The two black curves do level off at nearly the same height, but that doesn't mean the two vortices cost the same energy. The height is energy per unit of $\ln r$, so the energy of a vortex, per length of its line, is the **area** under the curve.

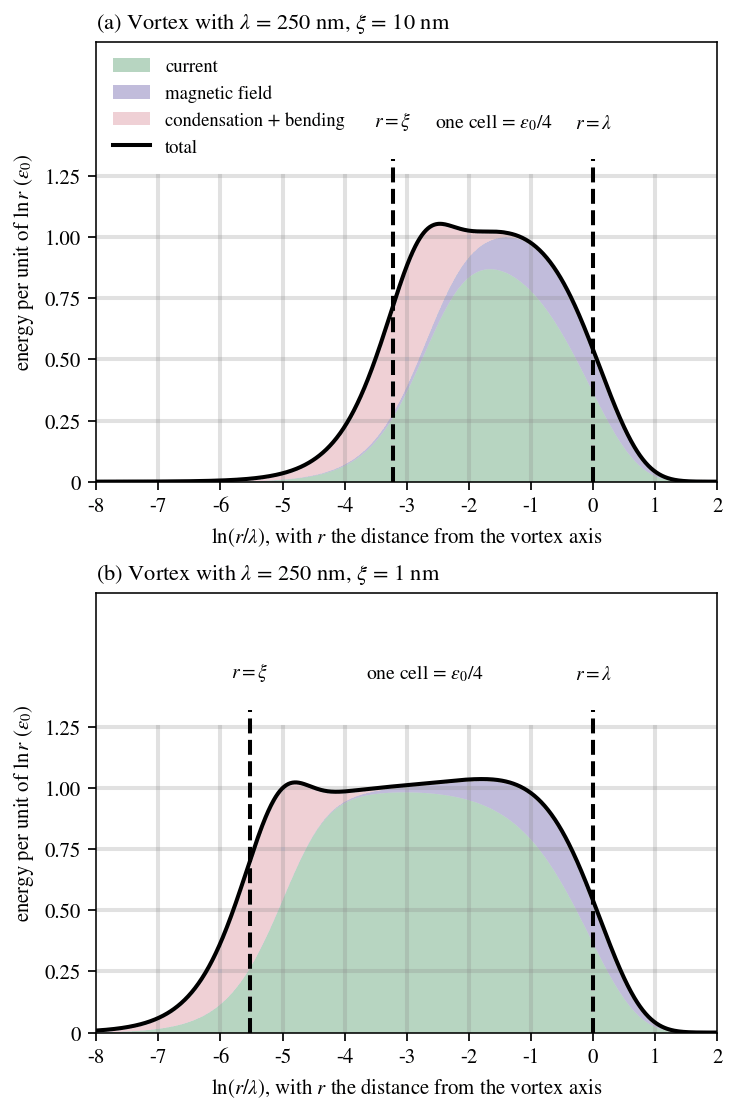

That area gives you something that isn't plotted: the field $B_{c1}$ above which vortices are favoured inside the superconductor.

1. In (a), read the black curve at every whole number from −7 to 1 and add the heights. The gridlines are one unit apart and the curve is almost zero at both ends, so the sum is the area. Call it $g$; the line energy is $g\,\varepsilon_0$.
2. A vortex carries one flux quantum $\Phi_0$. It pays to let it in once the applied field's work on that flux covers the line energy, which gives
$$B_{c1}=\frac{\Phi_0}{4\pi\lambda^2}\,g=2.63\ \text{mT}\times g .$$

You should land just under 10 mT.

Now repeat the sum for (b). The penetration depth $\lambda$ is unchanged, so the prefactor is too, but the coherence length $\xi$ is ten times smaller. Your sum should grow by about $\ln 10\approx2.3$, raising $B_{c1}$ by about 6 mT.

To see where the increase comes from, compare the colours. The pink area moves left but hardly changes in size: the core has a hundredth of the cross-section and a hundred times the energy density. What grows is the green part, the energy of the circulating current, which now has a wider range of radii to fill. On the plateau, each factor of $e$ in radius costs about $\varepsilon_0$, or four cells.

The curves join a Ginzburg–Landau core to the London solution outside it, a good approximation for $\lambda\gg\xi$. The $B_{c1}$ you get is the equilibrium value for a long sample parallel to the field; a surface barrier can delay actual entry to higher fields.